# Maximum substrate dose through a growing dopant film

A dopant film that grows during plasma doping intercepts part of the implanted flux. The dose that comes to rest in the original substrate then approaches a finite limit, however long the process runs. For a constant retained flux $F$, a constant film growth speed $g$ and a mean range $R$, the limit is

$$Q_\infty=\frac{FR}{g}.$$

The derivation below also gives the dose at finite time, the depth profile behind the limit, and the correction for pulsed operation.

## Premises and conventions

Depth $x$ is measured along the surface normal, positive into the solid, from the surface as it stands when the ion arrives. The original interface is the surface of the bare substrate at $t=0$. Doses are numbers of dopant atoms per unit area.

1. **Constant flux.** $F$ is the number of implanted dopant atoms per unit area and time that come to rest in the solid. Reflected atoms are not part of $F$. Atoms that arrive as film deposit are not part of it either.
2. **Constant growth.** The film thickness above the original interface is $h(t)=gt$ with $g>0$. Here $g$ is the net speed, after any removal by sputtering. The thickness does not change while a single ion slows down.
3. **Same stopping.** Film and substrate slow and scatter the ions identically per unit depth. The interface therefore has no influence on where an ion stops relative to the surface.
4. **Fixed range distribution.** The rest depths have a probability density $p(x)$ that does not change with time. It satisfies
$$\int_0^\infty p(x)\,dx=1,\qquad R=\int_0^\infty x\,p(x)\,dx<\infty .$$
5. **No later transport.** Atoms stay where they stop. Diffusion, and the transfer of film atoms into the substrate by recoil, are excluded.
6. **Deep substrate.** The substrate extends beyond all depths at which ions stop.

The shape of $p(x)$ is otherwise free: it may be skewed, have several peaks or carry a deep tail, provided that its mean is finite.

## Step 1: the flux that still reaches the substrate

Define the fraction of retained atoms that stop deeper than $u$:

$$S(u)=\int_u^\infty p(x)\,dx .$$

It starts at $S(0)=1$ and cannot increase with $u$, because $p$ is nonnegative.

At time $t$ the interface lies at depth $gt$ below the current surface. By premise 3, an atom ends in the substrate if its rest depth exceeds $gt$, and in the film if its rest depth is smaller. The fraction that ends in the substrate is thus $S(gt)$, and the substrate dose $Q(t)$ obeys

$$\frac{dQ}{dt}=F\,S(gt),\qquad Q(0)=0 .$$

At $t=0$ the substrate receives the full flux $F$. As the film thickens, the rate falls or stays level, and it never becomes negative.

## Step 2: from time to film thickness

Integrate the rate from zero to $t$:

$$Q(t)=F\int_0^t S(gt')\,dt' .$$

Substitute $u=gt'$, so that $dt'=du/g$:

$$Q(t)=\frac{F}{g}\int_0^{gt}S(u)\,du .$$

The factor $1/g$ comes from this change of variable. A film that grows half as fast spends twice as long in each thickness interval, so each interval contributes twice the dose.

## Step 3: the dose at finite time

Insert the definition of $S$:

$$\int_0^{h}S(u)\,du=\int_0^{h}\left[\int_u^\infty p(x)\,dx\right]du .$$

The integrand is nonnegative, so Tonelli's theorem permits the order of integration to be exchanged. The region is $0<u<h$ and $x>u$. For a fixed $x$, the variable $u$ runs from zero to the smaller of $x$ and $h$. The inner integral over $u$ has the value $\min(x,h)$, hence

$$\int_0^{h}S(u)\,du=\int_0^\infty \min(x,h)\,p(x)\,dx .$$

With $h=gt$ the substrate dose is

$$Q(t)=\frac{F}{g}\int_0^\infty \min(x,gt)\,p(x)\,dx .$$

This form has a direct reading. Atoms with rest depth near $x$ arrive at the rate $F\,p(x)\,dx$. They reach the substrate until the film thickness equals $x$, which happens at the time $x/g$. Up to time $t$ they have contributed for the shorter of the two durations $t$ and $x/g$.

## Step 4: the limit

As $t$ grows, $\min(x,gt)$ increases towards $x$ for every fixed $x$. The monotone convergence theorem then allows the limit to be taken inside the integral:

$$Q_\infty=\lim_{t\to\infty}Q(t)=\frac{F}{g}\int_0^\infty x\,p(x)\,dx=\frac{FR}{g}.$$

The range distribution enters the limit through its mean alone. Two distributions with equal means and different widths give the same $Q_\infty$.

The units agree: flux per area and time, multiplied by length and divided by length per time, gives a number per area.

Since $\min(x,gt)$ exceeds neither $x$ nor $gt$, the dose has two upper bounds at every time:

$$Q(t)\le \frac{FR}{g},\qquad Q(t)\le Ft .$$

They cross at the characteristic time

$$t_c=\frac{R}{g},$$

when the film is as thick as the mean range. The limiting dose equals $F t_c$: it is the dose that the bare substrate would collect in the time $t_c$.

## How quickly the limit is approached

The missing part of the limiting dose follows from $x-\min(x,h)=\max(x-h,0)$. As a fraction of $Q_\infty$ it is

$$\varepsilon(h)=\frac{Q_\infty-Q(t)}{Q_\infty}=\frac{1}{R}\int_h^\infty (x-h)\,p(x)\,dx=\frac{1}{R}\int_h^\infty S(u)\,du,\qquad h=gt .$$

A bound needs only the mean and the standard deviation $\sigma$, if $\sigma$ is finite. From $(x-2h)^2\ge0$ it follows that $4hx-4h^2\le x^2$, and therefore

$$x-h\le\frac{x^2}{4h}.$$

Insert this in the integral for $\varepsilon$ and extend the lower limit to zero, which can only increase the right side. The mean of $x^2$ is $R^2+\sigma^2$, so

$$\varepsilon(h)\le\frac{R^2+\sigma^2}{4hR}.$$

## The depth profile behind the limit

Let $y$ be the depth below the original interface, and let the implanted atoms leave the substrate's depth scale unchanged. At time $t'$ this plane lies at depth $y+gt'$ below the surface. The implanted concentration is

$$C(y,t)=F\int_0^t p(y+gt')\,dt'=\frac{F}{g}\left[S(y)-S(y+gt)\right].$$

For long times $S(y+gt)$ tends to zero, which leaves

$$C_\infty(y)=\frac{F}{g}\,S(y).$$

The limiting profile is highest at the interface, where it equals $F/g$, and it does not rise with depth. Its integral over $y$ is $(F/g)\int_0^\infty S(y)\,dy=FR/g$. Counting atoms by depth thus gives the same total as counting them by time.

## Consequences for dose control

**Counted dose and substrate dose.** A counter that registers every retained implanted atom reads $Ft$. The film holds the difference,

$$Q_{\text{film}}(t)=Ft-Q(t),$$

which approaches $F(t-t_c)$ at long times. The counter reading grows without limit while the substrate dose saturates.

**Condition for a target.** A substrate dose $Q^*$ can be exceeded at some finite time if $Q^*<FR/g$. For given $F$ and $R$, the growth speed must therefore satisfy

$$g<\frac{FR}{Q^*}.$$

If $g$ is larger than this value, extra process time cannot supply the missing dose.

**Several ion groups.** Suppose that groups of ions, labelled $i$, have constant retained fluxes $F_i$ and mean ranges $R_i$. The derivation applies to each group, and the doses add:

$$Q_\infty=\frac{1}{g}\sum_i F_iR_i=\frac{FR}{g},\qquad F=\sum_iF_i,\quad R=\frac{1}{F}\sum_iF_iR_i .$$

The mean range of a mixture must therefore be weighted by the retained dopant flux of each group.

**Pulsed operation.** Let each short pulse implant a retained dose $q$, and let the film grow by $a$ between successive pulses. The first pulse meets the bare substrate, and the thickness stays constant during each pulse. The limiting dose is then a sum:

$$Q_{\text{pulse}}=q\sum_{k=0}^{\infty}S(ka).$$

Because $S$ does not increase, its integral over the interval from $ka$ to $(k+1)a$ lies between $aS((k+1)a)$ and $aS(ka)$. Summation over all intervals gives

$$a\sum_{k=1}^{\infty}S(ka)\le R\le a\sum_{k=0}^{\infty}S(ka).$$

With $S(0)=1$ this becomes

$$\frac{qR}{a}\le Q_{\text{pulse}}\le\frac{qR}{a}+q .$$

For a pulse period $T$, the averages are $F=q/T$ and $g=a/T$, so $qR/a=FR/g$. Pulsing raises the limit by at most the dose of one pulse. Relative to $FR/g$, this increase is at most $a/R$.

## Numerical illustration: boron film on a polysilicon gate at 1 kV

Consider a model polysilicon gate, 50 nm thick, under a growing boron film. The pulse voltage is 1 kV. It enters the calculation through the range distribution, for which an assumed mean range of 5 nm is used. The film is assigned the same stopping as the gate, as premise 3 requires. The assumed average retained boron flux is 2 × 10¹³ cm⁻² s⁻¹, and the assumed growth speed is 0.05 nm/s.

The limiting substrate dose is

$$Q_\infty=\frac{FR}{g}=$$

2.00 × 10¹⁵ cm⁻². The characteristic time $t_c=R/g$ is 100 s, and the limiting concentration at the interface, $F/g$, is 4.00 × 10²¹ cm⁻³.

A dose at finite time requires a shape for the distribution. Assume

$$p(x)=\frac{x^3}{6b^4}\,e^{-x/b},\qquad R=4b,\qquad \sigma=2b .$$

Here $b=R/4$ is 1.25 nm. Integration of $p$ gives, with $z=u/b$,

$$S(u)=e^{-z}\left(1+z+\frac{z^2}{2}+\frac{z^3}{6}\right).$$

A second integration, from $h=gt$ to infinity, gives the missing fraction. With $z=gt/b$,

$$\varepsilon=e^{-z}\left(1+\frac{3z}{4}+\frac{z^2}{4}+\frac{z^3}{24}\right),\qquad Q(t)=Q_\infty(1-\varepsilon).$$

The model yields the following doses:

| Time (s) | Film thickness (nm) | Counted dose $Ft$ (cm⁻²) | Substrate dose $Q$ (cm⁻²) | Share of limit (%) |
|---|---|---|---|---|
| 60 | 3 | 1.20 × 10¹⁵ | 1.13 × 10¹⁵ | 56.3 |
| 120 | 6 | 2.40 × 10¹⁵ | 1.75 × 10¹⁵ | 87.7 |
| 240 | 12 | 4.80 × 10¹⁵ | 1.99 × 10¹⁵ | 99.5 |

Between the last two rows the counted dose doubles, while the substrate dose rises by a factor of 1.14. At the last time the missing fraction is 0.461 %, below the general bound of 13.0 % obtained from $R$ and $\sigma$.

The plot below shows the substrate dose and the counted dose against time, for a retained flux of 2 × 10¹³ cm⁻² s⁻¹, a growth speed of 0.05 nm/s and a mean range of 5 nm. The substrate dose first follows $Ft$ and then bends towards $FR/g$, staying below both bounds, which cross at $t_c$. The widening gap between the two curves is the dose held in the film.

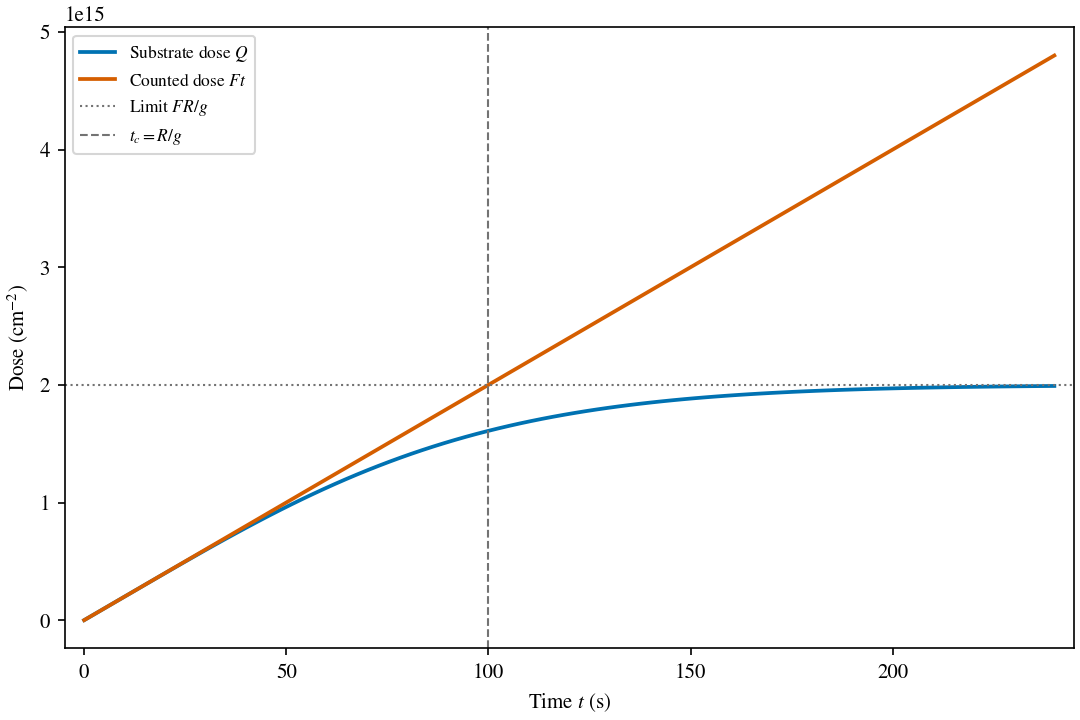

Now let the target substrate dose be 1.5 × 10¹⁵ cm⁻². It requires a growth speed below $FR/Q^*$, which is 0.0667 nm/s, and the assumed speed meets this condition. Solving $Q(t)=Q^*$ gives a process time of 88.6 s and a final film thickness of 4.43 nm. The counter must then read 1.77 × 10¹⁵ cm⁻², which exceeds the target by the 2.72 × 10¹⁴ cm⁻² of implanted boron held in the film.

Two premises can be checked within the model. If the same stopping continued below the gate, the share of the limiting dose beyond the gate thickness would be $\varepsilon$ evaluated at that thickness, or 1.32 × 10⁻¹⁴. For an assumed pulse period of 1 ms, the film grows by 5.00 × 10⁻⁵ nm per period, and pulsing raises the limit by a relative amount of at most $a/R$, or 1.00 × 10⁻⁵. The model's maximum substrate dose therefore remains 2.00 × 10¹⁵ cm⁻² to the figures shown.